# Mean-field critical temperature of a film: where does $L+2\lambda$ come from?

## Question

I want to estimate the Curie temperature of a EuO film a few nanometres thick in mean-field theory, and I have two formulas for it. Landau theory lowers the critical temperature of a film of thickness $L$ by the fraction $\pi^2\xi_0^2/(L+2\lambda)^2$. For $N$ simple cubic Ising layers one has instead $k_BT_c=J[4+2\cos(\pi/(N+1))]$.

How is each of these derived? Why does $L+2\lambda$ appear in place of $L$, and how are the two formulas related? What do they give for EuO, which has the rock-salt structure?

## Answer

Both formulas give the temperature at which the unmagnetised state becomes unstable against the softest magnetisation profile that the film admits. That profile is a cosine, and in a thick film its zeros lie a distance $\lambda$ outside each face, so that half a wavelength equals $L+2\lambda$.

### 1. Premises of the continuum theory

The film fills $-L/2\le z\le L/2$, is infinite in its plane and has two identical faces. There is no applied field. The order parameter $m(z)$ is a real scalar, taken uniform in the plane. Write $T_c$ for the bulk critical temperature, $T_c(L)$ for that of the film, and $t=T/T_c-1$.

The free energy per unit area, measured from the state $m=0$, is taken to be

$$
F=\int_{-L/2}^{L/2}\left[\frac A2\left(t\,m^2+\xi_0^2\,m'^2\right)+\frac u4\,m^4\right]dz+\frac{A\xi_0^2}{2\lambda}\left[m(L/2)^2+m(-L/2)^2\right]. \tag{1}
$$

A prime denotes $d/dz$, and $A$, $u$ and $\xi_0$ are positive constants. The length $\lambda$ measures the surface term. Unless stated otherwise $\lambda>0$, so that order at a face costs free energy.

The premises behind (1) are short-range interactions, a slowly varying profile and $|t|\ll1$. The mean-field premise is that the equilibrium state is the profile that minimises $F$.

### 2. The Landau equation and its boundary conditions

Vary $m$ and integrate the gradient term by parts:

$$
\delta F=\int_{-L/2}^{L/2}\left[A\left(tm-\xi_0^2m''\right)+um^3\right]\delta m\,dz+A\xi_0^2\left[\left(m'+\frac m\lambda\right)\delta m\right]_{z=L/2}+A\xi_0^2\left[\left(-m'+\frac m\lambda\right)\delta m\right]_{z=-L/2}.
$$

The variation $\delta m$ is arbitrary inside the film and at each face, so the three contributions vanish separately. The first gives

$$
\xi_0^2\,m''=t\,m+\frac uA\,m^3. \tag{2}
$$

In the bulk above $T_c$, a small disturbance therefore decays over the length $\xi_0/\sqrt t$, which identifies $\xi_0$ as the amplitude of the correlation length. The other two contributions give

$$
m'(\pm L/2)=\mp\frac{m(\pm L/2)}{\lambda}. \tag{3}
$$

This is $dm/dn=m/\lambda$ at both faces, with $n$ measured along the **inward** normal. The tangent to the profile at a face reaches zero a distance $\lambda$ outside the film, so $\lambda$ is an extrapolation length.

For small $m$, drop the cubic term in (2). The linear equation has the even solution $\varphi(z)=\cos kz$ when $t=-k^2\xi_0^2$. At $z=L/2$, condition (3) reads $-k\sin(kL/2)=-\cos(kL/2)/\lambda$, and the other face gives the same by symmetry. Hence

$$
\boxed{\,k\tan\frac{kL}{2}=\frac1\lambda\,} \tag{4}
$$

As $k$ runs from $0$ to $\pi/L$, the left side rises monotonically from $0$ to infinity. There is thus one root in this interval, and $k$ denotes that root from here on. Since $kL/2<\pi/2$, the function $\varphi$ is positive throughout the film.

### 3. Why this root fixes the transition

Because $\varphi>0$, any profile, whether even or not, can be written as $m=\varphi g$. Using $\varphi''=-k^2\varphi$,

$$
m'^2=\varphi'^2g^2+2\varphi\varphi'gg'+\varphi^2g'^2=\left(\varphi\varphi'g^2\right)'+k^2m^2+\varphi^2g'^2 .
$$

Since $\varphi$ obeys (3), the total derivative integrates to $-[m(L/2)^2+m(-L/2)^2]/\lambda$. This cancels the surface term of (1) and leaves

$$
F=\frac A2\,\tau\int m^2\,dz+\frac{A\xi_0^2}{2}\int\varphi^2g'^2\,dz+\frac u4\int m^4\,dz,\qquad \tau=t+k^2\xi_0^2 . \tag{5}
$$

For $\tau\ge0$, no term is negative and the last is positive for any nonzero profile, so the minimum is $m=0$. For $\tau<0$, choose $g$ to be a small constant. The second term vanishes, the negative first term outweighs the quartic one, and $F<0$: the film orders.

The transition is continuous. For $\tau<0$ the minimising profile has $F<0$, so $\frac u4\int m^4dz\le\frac A2|\tau|\int m^2dz$. The Cauchy–Schwarz inequality gives $\int m^4dz\ge(\int m^2dz)^2/L$. Together they bound the film average of $m^2$ by $2|\tau|A/u$, which tends to zero with $\tau$.

The critical point is therefore $\tau=0$:

$$
\boxed{\,1-\frac{T_c(L)}{T_c}=k^2\xi_0^2\,} \tag{6}
$$

The premise $|t|\ll1$ requires $k\xi_0\ll1$.

### 4. Thick films and other limits

On the branch $0<kL/2<\pi/2$, equation (4) is equivalent to $kL/2=\pi/2-\arctan(k\lambda)$. The zeros of $\cos kz$, at $z=\pm\pi/2k$, thus lie a distance $\arctan(k\lambda)/k$ outside the faces. With $\ell=L+2\lambda$ the same relation becomes

$$
k\ell=\pi+2\left[k\lambda-\arctan(k\lambda)\right]. \tag{7}
$$

For $L\gg\lambda$ we have $k\lambda<\pi\lambda/L\ll1$, and the bracket equals $(k\lambda)^3/3+O((k\lambda)^5)$. To leading order $k=\pi/\ell$. Inserting this in the bracket gives $k\ell=\pi+\tfrac23(\pi\lambda/\ell)^3+O(\lambda^5/\ell^5)$, and squaring gives

$$
\boxed{\,1-\frac{T_c(L)}{T_c}=\frac{\pi^2\xi_0^2}{(L+2\lambda)^2}\left[1+\frac{4\pi^2}{3}\frac{\lambda^3}{\ell^3}+O\!\left(\frac{\lambda^5}{\ell^5}\right)\right]} \tag{8}
$$

The factor in front of the bracket is your thick-film formula. The shift falls asymptotically as $L^{-2}$, and writing $L+2\lambda$ for $L$ absorbs the corrections of relative order $\lambda/L$ and $\lambda^2/L^2$. Since $x>\arctan x$ for $x>0$, equation (7) also shows that $k>\pi/\ell$. The thick-film formula is therefore a lower bound on the shift (6).

Three other cases follow from the same argument.

- For $L\ll\lambda$, the tangent in (4) can be replaced by its argument. To leading order this gives $k^2=\frac{2}{\lambda L}$, and the shift is $\frac{2\xi_0^2}{\lambda L}$.
- For $1/\lambda=0$, the profile $\varphi$ is constant, $k=0$ and the shift vanishes.
- For $\lambda<0$, the positive solution is $\varphi=\cosh\kappa z$ with $\kappa\tanh(\kappa L/2)=1/|\lambda|$. Equation (5) holds with $k^2$ replaced by $-\kappa^2$, so $T_c(L)/T_c-1=\kappa^2\xi_0^2$. The film orders above $T_c$, and the excess tends to $\xi_0^2/\lambda^2$ as $L\to\infty$.

### 5. A film of Ising layers

Take spins $s_i=\pm1$ with energy $H=-J\sum_{\langle ij\rangle}s_is_j$, where $J>0$ and each nearest-neighbour pair is counted once. They occupy $N$ layers with spacing $d$. Each site has $q_0$ neighbours in its own layer and $q_1$ in each adjacent layer, so the bulk coordination number is $q=q_0+2q_1$. The faces are free: the outer layers lack their outer neighbours, and all remaining bonds have the same $J$.

Mean-field theory here means minimising the free energy over states of independent spins, with mean value $m_n$ in layer $n$. A spin is then up or down with probability $(1\pm m_n)/2$. For each site of a layer there are $q_0/2$ bonds within the layer and $q_1$ bonds to the next. The free energy divided by the number of sites in one layer is

$$
f=-\frac{q_0J}{2}\sum_{n=1}^Nm_n^2-q_1J\sum_{n=1}^{N-1}m_nm_{n+1}+k_BT\sum_{n=1}^Nw(m_n), \tag{9}
$$

where $-k_Bw$ is the entropy of one spin:

$$
w(m)=\frac{1+m}{2}\ln\frac{1+m}{2}+\frac{1-m}{2}\ln\frac{1-m}{2}=-\ln2+\sum_{j=1}^\infty\frac{m^{2j}}{2j(2j-1)} .
$$

Since $dw/dm=\operatorname{artanh}m$, the conditions $\partial f/\partial m_n=0$ are

$$
m_n=\tanh\frac{J\left[q_0m_n+q_1(m_{n-1}+m_{n+1})\right]}{k_BT},\qquad m_0=m_{N+1}=0 .
$$

The two zero values represent the missing layers. Linearising gives the eigenvalue problem

$$
k_BT\,m_n=J\left[q_0m_n+q_1(m_{n-1}+m_{n+1})\right]\equiv J\,(Mm)_n , \tag{10}
$$

which defines a symmetric tridiagonal matrix $M$.

The quadratic part of $f$ is $\tfrac12\,m\cdot(k_BT-JM)\,m$, and all higher terms in the series for $w$ are non-negative. As in section 3, $m=0$ is the global minimum as long as the quadratic part has no negative direction, and is unstable once it has one. So $k_BT_c(N)$ is $J$ times the largest eigenvalue of $M$.

Try $m_n=\sin n\theta$, which satisfies $m_0=0$. The identity $\sin(n-1)\theta+\sin(n+1)\theta=2\cos\theta\,\sin n\theta$ gives the eigenvalue $q_0+2q_1\cos\theta$. The condition $m_{N+1}=0$ requires $\theta=p\pi/(N+1)$. The values $p=1,\dots,N$ yield $N$ distinct eigenvalues, hence the whole spectrum, and $p=1$ is the largest:

$$
\boxed{\,k_BT_c(N)=J\left[q_0+2q_1\cos\frac{\pi}{N+1}\right]} \tag{11}
$$

Within the mean-field premise this holds for every $N\ge1$. It gives $q_0J$ for a single layer and the bulk value $k_BT_c=qJ$ as $N\to\infty$. For simple cubic (001) layers, $q_0=4$ and $q_1=1$, which is your second formula:

$$
k_BT_c(N)=J\left[4+2\cos\frac{\pi}{N+1}\right]. \tag{12}
$$

### 6. Connecting the two results

To find $\xi_0$, complete the squares in the quadratic part of (9):

$$
f_2=\frac{k_BT-qJ}{2}\sum_{n=1}^Nm_n^2+\frac{q_1J}{2}\sum_{n=1}^{N-1}(m_{n+1}-m_n)^2+\frac{q_1J}{2}\left(m_1^2+m_N^2\right).
$$

For a slowly varying profile, replace $m_{n+1}-m_n$ by $d\cdot m'$ and each sum by $d^{-1}\int dz$. With $k_BT-qJ=qJt$, the two sums become $(qJ/2d)\int[t\,m^2+(q_1/q)\,d^2m'^2]\,dz$. Comparison with (1) gives

$$
\xi_0^2=\frac{q_1}{q}\,d^2 . \tag{13}
$$

To find $\lambda$, place layer $n$ at $z_n=[n-(N+1)/2]\,d$. The critical profile $\sin[n\pi/(N+1)]$ is then $\cos kz_n$ with $k=\pi/[(N+1)d]$, and its zeros lie on the two missing layers. Put the faces of the continuum film a distance $b$ inside these zeros, so that $L=(N+1)d-2b$ and $kL/2=\pi/2-kb$. Equation (4) requires

$$
\lambda=\frac{\tan kb}{k}\;\longrightarrow\; b\qquad(N\to\infty).
$$

The value of $\lambda$ thus depends on how the thickness is defined. Faces through the outer layers mean $L=(N-1)d$ and $\lambda=d$. Giving each layer a slab of thickness $d$, the convention used below, means

$$
L=Nd,\qquad \lambda=\frac d2 . \tag{14}
$$

In both conventions $L+2\lambda=(N+1)d$.

Now divide (11) by $k_BT_c=qJ$ and set $\theta=\pi/(N+1)$:

$$
1-\frac{T_c(N)}{T_c}=\frac{4q_1}{q}\sin^2\frac\theta2=\frac{\pi^2\xi_0^2}{(L+2\lambda)^2}\left[1-\frac{\theta^2}{12}+O(\theta^4)\right]. \tag{15}
$$

The second form uses $(q_1/q)\,\theta^2=\pi^2\xi_0^2/(L+2\lambda)^2$, which follows from (13) and (14). The lattice and continuum results therefore have the same leading term. Because $\sin x<x$ for $x>0$, the lattice shift is smaller than that term, whereas the shift from the root of (4) is larger.

### 7. Numerical illustration: EuO

The inputs are two compiled values for bulk rock-salt EuO: the lattice constant $a$ = 5.144 Å (Söllinger 2010) and the Curie temperature $T_c$ = 69.3 K (arXiv:1003.2039).

Assume an ideal (001) film with the bulk lattice constant and Ising spins on the Eu sites. Assume also that the whole interaction is one nearest-neighbour coupling $J$, the same at the faces as inside, chosen so that the bulk mean-field temperature equals the compiled $T_c$. The film temperatures below belong to this model.

The cations of the rock-salt structure form a face-centred cubic lattice, with neighbour vectors $\tfrac a2(\pm1,\pm1,0)$, $\tfrac a2(\pm1,0,\pm1)$ and $\tfrac a2(0,\pm1,\pm1)$. Four of them lie in the layer, four point to the layer above and four to the layer below. Hence $d=a/2$, $q_0=q_1=4$ and $q=12$, and (11) becomes

$$
\frac{T_c(N)}{T_c}=\frac13\left[1+2\cos\frac{\pi}{N+1}\right].
$$

The parameters are $J/k_B=T_c/12$ = 5.775 K, $d$ = 0.2572 nm, $\xi_0=d/\sqrt3$ = 0.148 nm and $\lambda=d/2$ = 0.129 nm. The last three columns of the table give the lowering of the critical temperature, $\Delta T=T_c-T_c(\text{film})$.

| $N$ | $L$ (nm) | $T_c(N)$ from (11) (K) | $\Delta T$, lattice (K) | $\Delta T$, thick-film formula (K) | $\Delta T$, root of (4) (K) |
|---|---|---|---|---|---|
| 4 | 1.03 | 60.5 | 8.823 | 9.120 | 9.235 |
| 8 | 2.06 | 66.5 | 2.786 | 2.815 | 2.821 |
| 12 | 3.09 | 68.0 | 1.342 | 1.349 | 1.350 |
| 20 | 5.14 | 68.8 | 0.516 | 0.517 | 0.517 |

For $N$ = 8, the lattice shift lies 1.01 % below the thick-film formula, compared with 1.02 % from the correction term in (15). The shift from the root of (4) lies 0.222 % above it, compared with 0.226 % from the correction term in (8). This model film, 2.06 nm thick, orders at **66.5 K**, which is 2.8 K below the bulk Curie temperature.

The lattice result, the thick-film formula and the root of (4) merge within a few layers, while the same formula with $L$ in place of $L+2\lambda$ stays visibly above them. The curves give $\Delta T$ for the EuO model film on logarithmic axes, with $\xi_0$ = 0.148 nm, $\lambda$ = 0.129 nm and $N$ treated as continuous. Omitting $2\lambda$ raises the thick-film shift by the factor $(1+1/N)^2$, which is still an excess of 27 % at $N$ = 8.

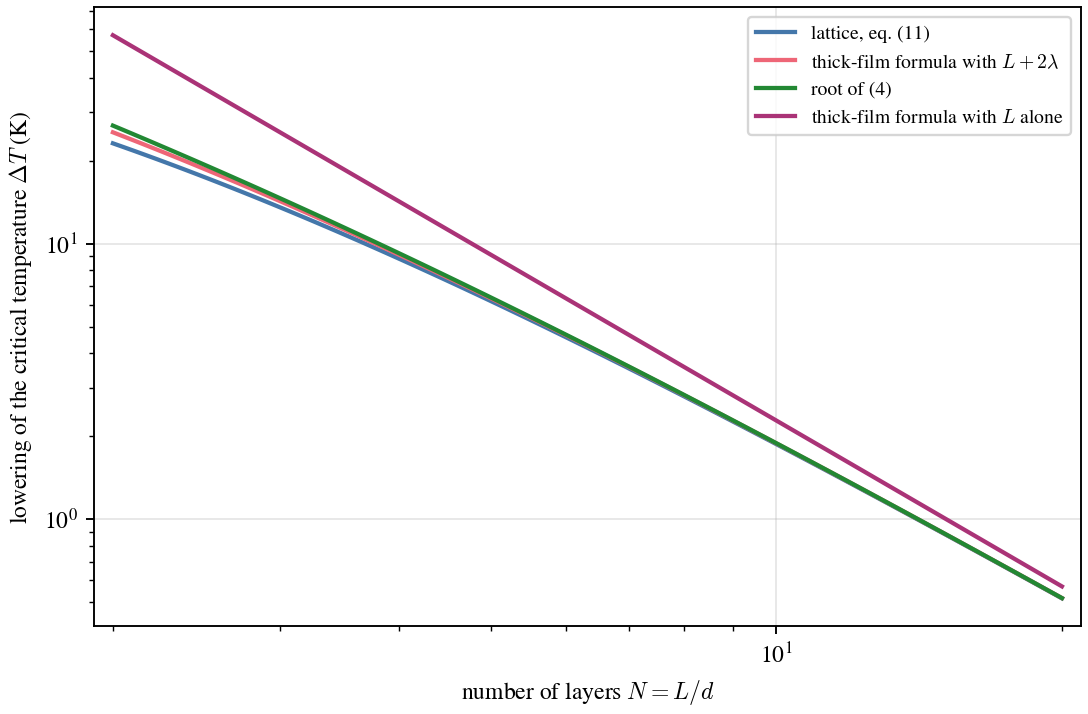

